\paragraph{On the two bodies.}
A tri-gate body fills $|x|<W/2$, $0<y<H$. Its gate covers the two sides and the top, and its bottom $y=0$ rests on buried oxide. The gate-all-around body fills $|x|<W/2$, $-H<y<H$, with gate on all four faces. Both are uniform along $z$ and have the same permittivity $\varepsilon$, donor density $N$ and gate potential. The result to be secured has two parts: if the normal field vanishes at the tri-gate bottom, the tri-gate potential is the upper half of the gate-all-around potential, and the tri-gate charge per length is half as large.

\paragraph{On what ``potential'' and ``charge'' mean here.}
Let $\psi$ be the potential measured from its value in neutral silicon, $q>0$ the elementary charge and $V_t=k_BT/q$. With ionised donors and Boltzmann statistics,
\begin{equation}
\varepsilon\nabla^2\psi=q\,[n(\psi)-N],\qquad n(\psi)=N e^{\psi/V_t}.
\label{eq:poisson}
\end{equation}
The gated silicon faces are held at $\psi=\psi_s$, and the bottom of the tri-gate obeys
\begin{equation}
\partial_y\psi(x,0^+)=0 .
\label{eq:neumann}
\end{equation}
The charge per length $\Lambda$ is the magnitude of the electron charge, $q\int n\,dx\,dy$ over the silicon. Subscripts T and G mark the tri-gate and the gate-all-around body.

\paragraph{A wrong attempt: its last step is false.}
Write $u=\psi/V_t$ and keep first order in $u$, so that $n=N(1+u)$ and
\begin{equation}
\lambda^2\nabla^2u=u,\qquad \lambda^2=\frac{\varepsilon V_t}{qN}.
\label{eq:linear}
\end{equation}
In the gate-all-around body put $u=u_s(1-v)$, with $u_s=\psi_s/V_t$ and $v=0$ on all faces. Expand $v=\sum_j v_j(y)\cos k_jx$ with $k_j=(2j+1)\pi/W$. The constant 1 has the coefficients $c_j=4(-1)^j/[\pi(2j+1)]$, hence
\begin{equation}
v_j''-\gamma_j^2v_j=-\frac{c_j}{\lambda^2},\qquad
v_j=\frac{c_j}{\lambda^2\gamma_j^2}\left[1-\frac{\cosh\gamma_jy}{\cosh\gamma_jH}\right],
\end{equation}
where $\gamma_j^2=k_j^2+1/\lambda^2$. The average of $\cos k_jx$ over the width is $c_j/2$. The average of $u$ over the cross-section is therefore $m\,u_s$, with
\begin{equation}
m=1-\sum_{j=0}^{\infty}\frac{8}{\pi^2(2j+1)^2\lambda^2\gamma_j^2}
\left[1-\frac{\tanh\gamma_jH}{\gamma_jH}\right].
\label{eq:m}
\end{equation}
The area is $2WH$, so $\Lambda_G=2qNWH(1+m\,u_s)$. The attempt now argues that equal potentials mean equal charges:
\begin{equation}
\Lambda_T=\Lambda_G=2qNWH(1+m\,u_s)\qquad\mbox{(wrong)}.
\label{eq:wrong}
\end{equation}

\paragraph{The symptom.}
Take $0<u_s<1$. At an interior maximum $\nabla^2u\le0$, so (\ref{eq:linear}) forbids a positive one. At an interior minimum $\nabla^2u\ge0$, which forbids a negative one. Hence $0\le u\le u_s$ in the gate-all-around body, and $0\le m\le1$. The tri-gate has the same potential in its area $WH$, so its charge obeys
\begin{equation}
\Lambda_T\le qNWH(1+u_s)<2qNWH .
\label{eq:bound}
\end{equation}
The value in (\ref{eq:wrong}) is at least $2qNWH$. It asks for a mean electron density above the largest density found anywhere in the body.

\paragraph{The faulty line.}
It is the first equality in (\ref{eq:wrong}). The potentials agree point by point for $y>0$, but $\Lambda_G$ also integrates over $-H<y<0$. That half was added by reflection and contains no tri-gate silicon.

\paragraph{Mending, first gap: why the reflected potential is a solution.}
Let $\psi$ solve the tri-gate problem and define
\begin{equation}
\Psi(x,y)=\psi(x,|y|),\qquad -H<y<H .
\label{eq:mirror}
\end{equation}
Reflection leaves $\nabla^2$ unchanged, so $\Psi$ satisfies (\ref{eq:poisson}) on each side of $y=0$ and equals $\psi_s$ on all four faces. The seam needs its own check. The slope $\partial_y\Psi$ jumps there by $2\,\partial_y\psi(x,0^+)$, which corresponds to a sheet charge
\begin{equation}
\sigma(x)=-2\varepsilon\,\partial_y\psi(x,0^+).
\end{equation}
Condition (\ref{eq:neumann}) makes this sheet vanish, and $\Psi$ solves the gate-all-around problem across the seam too.

\paragraph{Second gap: why it is the solution.}
Suppose $\Psi_1$ and $\Psi_2$ both solve the gate-all-around problem, and let $w=\Psi_1-\Psi_2$, which vanishes on the faces. Multiply the difference of their Poisson equations by $w$ and integrate by parts:
\begin{equation}
-\varepsilon\int|\nabla w|^2\,dx\,dy=q\int\,[n(\Psi_1)-n(\Psi_2)]\,(\Psi_1-\Psi_2)\,dx\,dy .
\end{equation}
The left side is not positive. The right side is not negative, because $n$ increases with potential. Both vanish, so $w$ is constant and equals its boundary value, zero. The gate-all-around potential is therefore $\Psi$, and its upper half is $\psi$. This step holds for the full exponential in (\ref{eq:poisson}).

\paragraph{Third gap: the factor of two.}
Since $n(\Psi)$ is even in $y$,
\begin{equation}
\Lambda_G=q\int_{-H}^{H}\!\int_{-W/2}^{W/2}n(\Psi)\,dx\,dy
=2q\int_{0}^{H}\!\int_{-W/2}^{W/2}n(\psi)\,dx\,dy=2\Lambda_T .
\label{eq:half}
\end{equation}
For the current, let the electron quasi-Fermi potential have a uniform gradient of magnitude $E$ along $z$, and let the mobility $\mu$ be constant. To first order in $E$ the current magnitude is $I=\mu E\Lambda$, with $\Lambda$ taken at $E=0$. Thus
\begin{equation}
\Lambda_T=\frac{\Lambda_G}{2},\qquad I_T=\frac{I_G}{2}.
\label{eq:result}
\end{equation}
To first order in $u$, the mended form of (\ref{eq:wrong}) is $\Lambda_T=qNWH(1+m\,u_s)$.

\paragraph{Fourth gap: the gate dielectric.}
If a dielectric layer separates gate and silicon, the layer joins the domain. The equation becomes $\nabla\cdot(\varepsilon\nabla\psi)=q(n-N)$ in silicon, with zero on the right in the layer, and the fixed potential moves to the gate metal. Reflection then closes the layer around the doubled body. The seam now includes the cut ends of the side layers at $y=0$, so the normal field has to vanish there as well as under the silicon.

\paragraph{Fifth gap: a local density is a premise.}
Equation (\ref{eq:half}) uses a density fixed by the potential at the same point. If instead the electron wave functions vanish at the tri-gate bottom, they continue as odd functions of $y$. The even states of the doubled body have no tri-gate partner, and the argument for halving lapses.

\paragraph{The size of the error.}
Take a silicon body with $W=10$~nm and $H=10$~nm on 145~nm of buried oxide at 300~K. The oxide is represented by condition (\ref{eq:neumann}), so its thickness does not enter the numbers. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). The model assumes a donor density of 0.001~nm$^{-3}$, $u_s=0.1$, a mobility of 100~cm$^2$/(V\,s) and $E=100$~V/cm. Then $\lambda=4.09$~nm and, from (\ref{eq:m}), $m=0.765$.

\begin{center}
\begin{tabular}{lcc}
 & $\Lambda_T/q$ (nm$^{-1}$) & $I_T$ (nA)\\
\hline
wrong, from (\ref{eq:wrong}) & 0.215 & 3.45\\
upper bound, from (\ref{eq:bound}) & 0.110 & 1.76\\
mended, from (\ref{eq:result}) & 0.108 & 1.72\\
\end{tabular}
\end{center}

The slip overstates the model's current by 1.72~nA, which is as much as the correct current itself. The factor of two follows from (\ref{eq:half}) and does not depend on the assumed parameters; the currents in the table do.

Each potential profile is symmetric about $y=0$ and flat there, so its upper half meets (\ref{eq:neumann}) at the tri-gate bottom. The curves give $u/u_s$ from the linear equation (\ref{eq:linear}) in the gate-all-around body, along three vertical lines, for $W=10$~nm, $H=10$~nm and $\lambda=4.09$~nm. The half at $y<0$ is the reflected one, whose charge the wrong attempt counted as the tri-gate's.

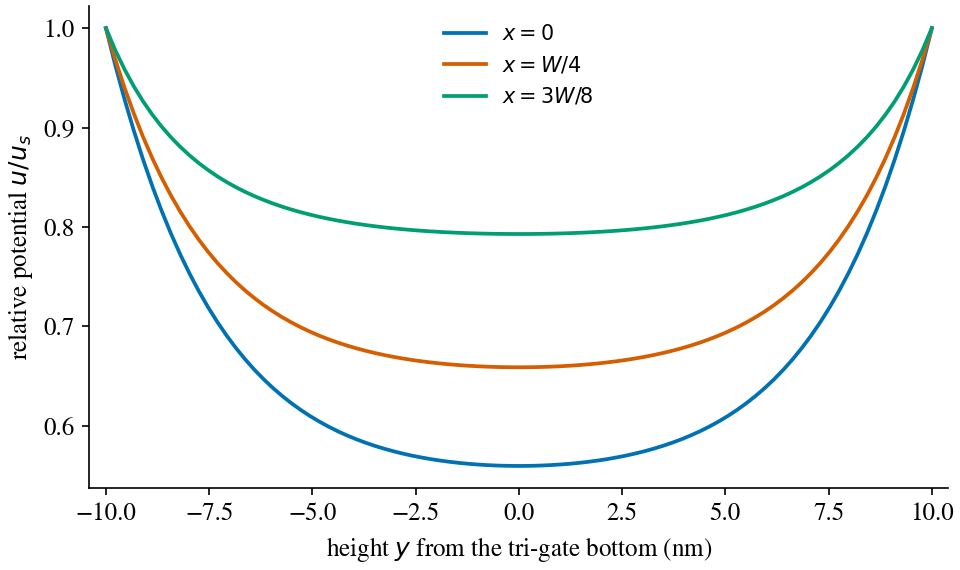

